# Maximum ramp rate of rim-heated wafers in a furnace stack

**Student:** A free wafer that gets hotter just expands. Why should the speed of a furnace ramp produce any stress?

**Lecturer:** Because in a close stack the heat has to travel from the rim to the centre, and conduction needs a temperature gradient. The rim is then hotter than the centre, and the two try to expand by different amounts. We shall find the temperature field, then the stress it causes, and then the ramp rate at which that stress reaches a prescribed limit.

## Premises

**Student:** Tell me first what I am being asked to accept.

**Lecturer:** Each wafer is a disc of radius $R$ and thickness $h \ll R$, and $r$ is the distance from its axis. There are five premises.

1. Heat enters uniformly around the rim. The faces exchange no net heat with their surroundings, so the temperature $T(r,t)$ is uniform through the thickness.
2. The thermal conductivity $k$, the heat capacity per volume $\rho c$, the expansion coefficient $\alpha>0$, Young's modulus $E$ and Poisson's ratio $\nu$ are constant over the ramp and isotropic in the wafer plane.
3. The wafer starts at a uniform temperature $T_0$, free of stress. From $t=0$ its rim follows $T(R,t)=T_0+bt$, with $b>0$ for heating.
4. The wafer is linearly elastic, stays flat, and is in mechanical equilibrium in plane stress. Its rim is free, it carries no load from weight or supports, and its deformation does not act back on the temperature. Tension counts as positive.
5. The largest difference between principal stresses, the Tresca equivalent stress $\sigma_{\mathrm{eq}}$, must nowhere exceed a given limit $s$.

**Student:** I object to the first. The faces are far larger than the rim, and they radiate.

**Lecturer:** They radiate at neighbours that have the same temperature profile. Inside a long stack of identical wafers the midplane of each gap is a mirror plane, so no net heat crosses it. That leaves transport along the gap, from the furnace inward or between different radii. Symmetry does not remove it: we set it to zero as a premise, and that is what "closely stacked" means here. The result will apply to interior wafers of such a stack.

## The temperature field

**Lecturer:** Take a ring between $r$ and $r+dr$. By Fourier's law the heat flowing inward per unit time through the cylinder of radius $r$ is $2\pi r h k\,\partial T/\partial r$. The difference between the flows at the two sides of the ring heats its volume $2\pi r h\,dr$. The thickness cancels, leaving

$$\frac{\partial T}{\partial t}=\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial T}{\partial r}\right),\qquad D=\frac{k}{\rho c}. \tag{1}$$

Look for the quasi-steady solution, in which every point warms at the same rate $b$. Put $\partial T/\partial t=b$, multiply by $r$ and integrate once:

$$r\frac{\partial T}{\partial r}=\frac{br^2}{2D}.$$

The integration constant is zero because there is no heat source on the axis. Divide by $r$, integrate again and match the rim temperature. With $x=r/R$,

$$T_{\mathrm{qs}}=T_0+bt-\Delta T\,(1-x^2),\qquad \Delta T=\frac{bR^2}{4D}. \tag{2}$$

The centre lags the rim by $\Delta T$.

**Student:** But a furnace controls the temperature of its tube. Where is the heat transfer from tube to rim?

**Lecturer:** Our $b$ is the rate of the rim itself, and the furnace has to supply whatever flux that requires. From (2) the flux is

$$q=k\left.\frac{\partial T_{\mathrm{qs}}}{\partial r}\right|_{R}=\frac{\rho c\,bR}{2}. \tag{3}$$

Multiplied by the rim area $2\pi Rh$, this is $\pi R^2h\,\rho c\,b$, the power needed to warm the whole wafer at the rate $b$. The manner of delivering that flux does not enter (2).

**Student:** Your solution also violates your third premise. At $t=0$ it is a parabola, and the wafer was supposed to be uniform.

**Lecturer:** Yes, a transient has to be added. Let us find the stress for an arbitrary radial profile, so that we can treat both parts.

## The stress

**Student:** Isn't it just $E\alpha\,\Delta T$?

**Lecturer:** That is the magnitude for a bar heated by $\Delta T$ between rigid walls. Here the rim is restrained by an interior that is itself warm and elastic, so we have to solve for the balance. By axial symmetry the principal stresses are the radial stress $\sigma_r$, the hoop stress $\sigma_\theta$, and zero normal to the wafer. Write a prime for $\partial/\partial r$. The radial force balance on a small sector is

$$r\sigma_r'=\sigma_\theta-\sigma_r. \tag{4}$$

A radial displacement $u(r)$ gives the strains $\varepsilon_r=u'$ and $\varepsilon_\theta=u/r$. Hooke's law with thermal expansion reads

$$\varepsilon_r=\frac{\sigma_r-\nu\sigma_\theta}{E}+\alpha(T-T_0),\qquad \varepsilon_\theta=\frac{\sigma_\theta-\nu\sigma_r}{E}+\alpha(T-T_0).$$

Both strains come from one function $u$, so they obey the compatibility condition $r\varepsilon_\theta'+\varepsilon_\theta-\varepsilon_r=0$. Insert Hooke's law and multiply by $E$:

$$r(\sigma_\theta'-\nu\sigma_r')+E\alpha\,rT'+(1+\nu)(\sigma_\theta-\sigma_r)=0.$$

Now replace $\sigma_\theta-\sigma_r$ by $r\sigma_r'$, using (4). The terms in $\nu$ cancel, and what remains is $(\sigma_r+\sigma_\theta)'=-E\alpha T'$. Hence

$$\sigma_r+\sigma_\theta=A-E\alpha T, \tag{5}$$

where $A$ is independent of $r$.

**Student:** That is one equation for two stresses, with an unknown constant.

**Lecturer:** Equation (4) supplies the other, since it gives $\sigma_r+\sigma_\theta=(r^2\sigma_r)'/r$. Define the mean temperature inside radius $r$,

$$\bar T(r)=\frac{2}{r^2}\int_0^r T(y)\,y\,dy.$$

Multiply (5) by $r$ and integrate from the axis, where the stress is finite. This gives $\sigma_r=[A-E\alpha\bar T(r)]/2$. The free rim requires $\sigma_r(R)=0$, which fixes $A=E\alpha\bar T(R)$. With (5) for the hoop stress,

$$\sigma_r=\frac{E\alpha}{2}\left[\bar T(R)-\bar T(r)\right],\qquad \sigma_\theta=E\alpha\left[\frac{\bar T(R)+\bar T(r)}{2}-T(r)\right]. \tag{6}$$

At the rim this becomes

$$\sigma_\theta(R)=-E\alpha\left[T(R)-\bar T(R)\right]. \tag{7}$$

So your estimate needs the difference between the rim and the wafer's mean temperature, in place of the difference between rim and centre.

**Student:** And a uniform temperature drops out of (6), as it should. What about the parabola?

**Lecturer:** Its nonuniform part is $\Delta T\,x^2$, whose mean inside radius $r$ is $\Delta T\,x^2/2$. Substitution in (6) gives

$$\sigma_r=\frac{\sigma_0}{2}(1-x^2),\qquad \sigma_\theta=\frac{\sigma_0}{2}(1-3x^2), \tag{8}$$

with

$$\sigma_0=\frac{E\alpha\,\Delta T}{2}=\frac{E\alpha\,bR^2}{8D}. \tag{9}$$

On heating, the centre is in equal biaxial tension $\sigma_0/2$. The hoop stress changes sign at $r=R/\sqrt3$ and reaches $-\sigma_0$ at the rim, a compression. Its integral along a radius vanishes, as the force balance on half a wafer demands. The equations are linear, so cooling at the same rate reverses every sign and puts the rim in tension.

## The limit on the rate

**Student:** Why should the rim decide? The centre is stressed in two directions at once.

**Lecturer:** Apply the fifth premise. With one principal stress equal to zero,

$$\sigma_{\mathrm{eq}}=\max\left(|\sigma_r|,\ |\sigma_\theta|,\ |\sigma_r-\sigma_\theta|\right).$$

By (8), the first entry is at most $\sigma_0/2$. The second is at most $\sigma_0$, and the third equals $\sigma_0x^2$; both reach $\sigma_0$ at the rim. The greatest equivalent stress is therefore $\sigma_0$, and setting it equal to $s$ gives

$$\boxed{\,b_{\max}=\frac{8Ds}{E\alpha R^2}\,} \tag{10}$$

for heating or cooling. The corresponding difference between rim and centre is

$$\Delta T_{\max}=\frac{2s}{E\alpha}, \tag{11}$$

which contains neither the radius nor the diffusivity. Doubling the radius leaves the permitted difference unchanged and divides the permitted rate by four. Keep the convention in mind: the largest shear stress on any plane is $\sigma_{\mathrm{eq}}/2$, so a limit stated for that shear stress must be doubled to give $s$.

## The start of the ramp

**Student:** You still owe me the transient. If the stress overshoots when the ramp starts, (10) is no guarantee.

**Lecturer:** Write $T=T_{\mathrm{qs}}+v$. Then $v$ obeys (1), vanishes at the rim, and starts as $\Delta T(1-x^2)$. Separation of variables gives the modes $J_0(\lambda_nx)\,e^{-\lambda_n^2Dt/R^2}$, where $J_m$ denotes a Bessel function and $\lambda_n$ is the $n$th positive zero of $J_0$. The modes are orthogonal with weight $x$, and

$$\int_0^1x(1-x^2)J_0(\lambda_nx)\,dx=\frac{4J_1(\lambda_n)}{\lambda_n^3},\qquad \int_0^1xJ_0^2(\lambda_nx)\,dx=\frac{J_1^2(\lambda_n)}{2}.$$

The ratio of these integrals is the expansion coefficient of $1-x^2$, so

$$v=8\,\Delta T\sum_{n=1}^\infty\frac{J_0(\lambda_nx)}{\lambda_n^3J_1(\lambda_n)}\,e^{-\lambda_n^2Dt/R^2}.$$

The mean of $J_0(\lambda_nx)$ over the disc is $2J_1(\lambda_n)/\lambda_n$. Equation (7) then gives

$$\sigma_\theta(R,t)=-\sigma_0\left[1-\sum_{n=1}^\infty\frac{32}{\lambda_n^4}\,e^{-\lambda_n^2Dt/R^2}\right]. \tag{12}$$

The weights $32/\lambda_n^4$ are positive, and they sum to one because the stress is zero at $t=0$. The bracket therefore rises monotonically from zero toward one, without overshoot. Every term decays at least as fast as the first, so the bracket falls short of one by at most $e^{-t/\tau}$, where

$$\tau=\frac{R^2}{\lambda_1^2D} \tag{13}$$

and $\lambda_1$ = 2.405. "Quasi-steady" means $t\gg\tau$.

**Student:** That covers the rim during one straight ramp. A recipe has ramps, holds and cooling, and the worst point might be inside the wafer.

**Lecturer:** Then let the rim follow any continuous, piecewise smooth schedule from the uniform initial state, with a rate of magnitude at most $b$. The local rate $w=\partial T/\partial t$ also obeys (1). It starts at zero, and its rim values lie between $-b$ and $b$. The maximum principle for the diffusion equation gives $|w|\le b$ throughout the wafer. Integrating (1) from the axis,

$$|T'|=\frac{1}{Dr}\left|\int_0^r w\,y\,dy\right|\le\frac{br}{2D}.$$

Subtract the two stresses in (6) and integrate $\bar T$ by parts:

$$\sigma_r-\sigma_\theta=E\alpha\left[T(r)-\bar T(r)\right]=\frac{E\alpha}{r^2}\int_0^r y^2\,T'(y)\,dy.$$

The bound on the gradient makes $|\sigma_r-\sigma_\theta|\le\sigma_0x^2$. Next integrate (4) inward from the free rim:

$$|\sigma_r|=\left|\int_r^R\frac{\sigma_r-\sigma_\theta}{y}\,dy\right|\le\frac{\sigma_0}{2}(1-x^2).$$

The triangle inequality gives $|\sigma_\theta|\le\sigma_0(1+x^2)/2$. All three entries in $\sigma_{\mathrm{eq}}$ are thus at most $\sigma_0$, at every radius and time. Any such schedule whose rate stays within $b_{\max}$ respects the limit. Conversely, (12) shows that a faster constant ramp exceeds the limit if it lasts long enough. Under our premises, $b_{\max}$ is the largest rate that can be sustained.

## Numerical illustration

**Student:** Then try silicon wafers of 200 mm diameter, ramped through 100 K around 900 °C, with a limit of 5 MPa. But silicon is a cubic crystal. What becomes of your isotropy?

**Lecturer:** Conduction and expansion are isotropic in a cubic crystal. For the elasticity, choose (111) wafers. The in-plane compliance can contain angular harmonics of orders zero, two and four, and the threefold axis removes the last two. To find $E$, use the standard cubic formula for a unit direction $\mathbf n$, with the compliances $S_{ij}$:

$$\frac1E=S_{11}-\left(2S_{11}-2S_{12}-S_{44}\right)\left(n_1^2n_2^2+n_2^2n_3^2+n_3^2n_1^2\right).$$

In the (111) plane $n_1+n_2+n_3=0$. Squaring gives $n_1n_2+n_2n_3+n_3n_1=-1/2$, and squaring again shows that the last bracket equals $1/4$. Inverting the cubic stiffness matrix $C_{ij}$ then gives

$$\frac1E=\frac{S_{11}+S_{12}}{2}+\frac{S_{44}}{4}=\frac{C_{11}}{2(C_{11}-C_{12})(C_{11}+2C_{12})}+\frac{1}{4C_{44}}.$$

The compiled values (Oses 2018, temperature not stated) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa, so $E$ = 169 GPa. We assume that this modulus holds during the ramp.

**Student:** And the thermal properties? I have compiled values of 2.6 ppm/K for the expansion, from Kaye and Laby Online, and 130 W/(m K) for the conductivity, from the Ioffe Institute.

**Lecturer:** Your expansion coefficient belongs to 293 K, and your conductivity has no stated temperature, so neither is established for this ramp. We take a model wafer with assumed values at the ramp temperature: $k$ = 25 W/(m K), $\alpha$ = 4.5 ppm/K and $\rho c$ = 2.2 × 10⁶ J/(m³ K). The results belong to that model. Since $b_{\max}$ is proportional to $k/\alpha$, your pair would multiply the rate by 9.0. For the model we obtain:

| Quantity | Equation | Value |
|---|---|---|
| Diffusivity $D$ | (1) | 0.114 cm²/s |
| Maximum rate $b_{\max}$ | (10) | 0.0598 K/s |
| Rim-to-centre difference $\Delta T_{\max}$ | (11) | 13.2 K |
| Rim flux $q$ at that rate | (3) | 6580 W/m² |
| Relaxation time $\tau$ | (13) | 152 s |

**Student:** Is the ramp long enough to become quasi-steady?

**Lecturer:** At $b_{\max}$ it lasts 1670 s, which is 11.0 relaxation times. By its end the rim stress falls short of the quasi-steady value by a fraction of at most 1.7 × 10⁻⁵. The rim then carries a hoop compression of 5.0 MPa and the centre a tension of 2.5 MPa, with the model stack heating at its maximum sustained rate of 3.6 K per minute.

The distance $r$ from the axis runs from centre to rim in the plot, which shows the quasi-steady stresses (8) and $\sigma_{\mathrm{eq}}$ for the 200 mm model wafer heated at $b_{\max}$. Inside $r=R/\sqrt3$, or 57.7 mm, both stresses are tensile and $\sigma_{\mathrm{eq}}$ coincides with $\sigma_r$. Farther out the hoop stress is compressive, so $\sigma_{\mathrm{eq}}=\sigma_r-\sigma_\theta$, which rises to the limit of 5 MPa only at the rim.

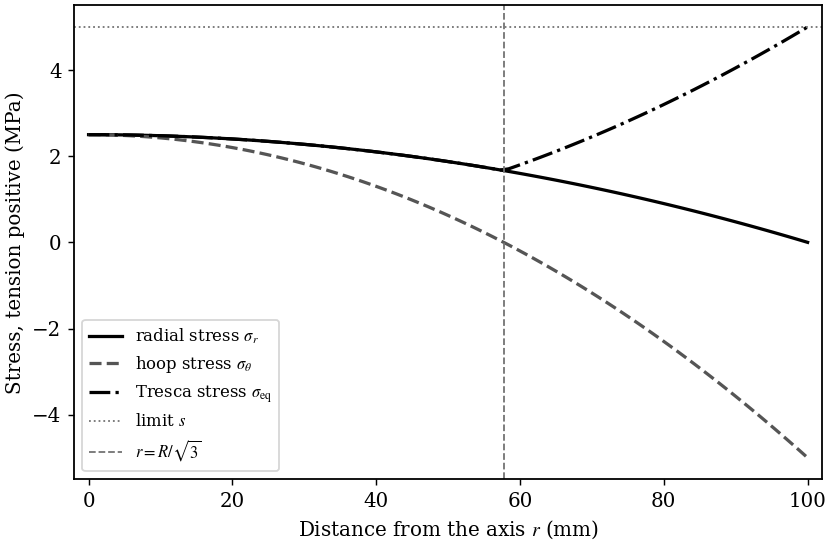

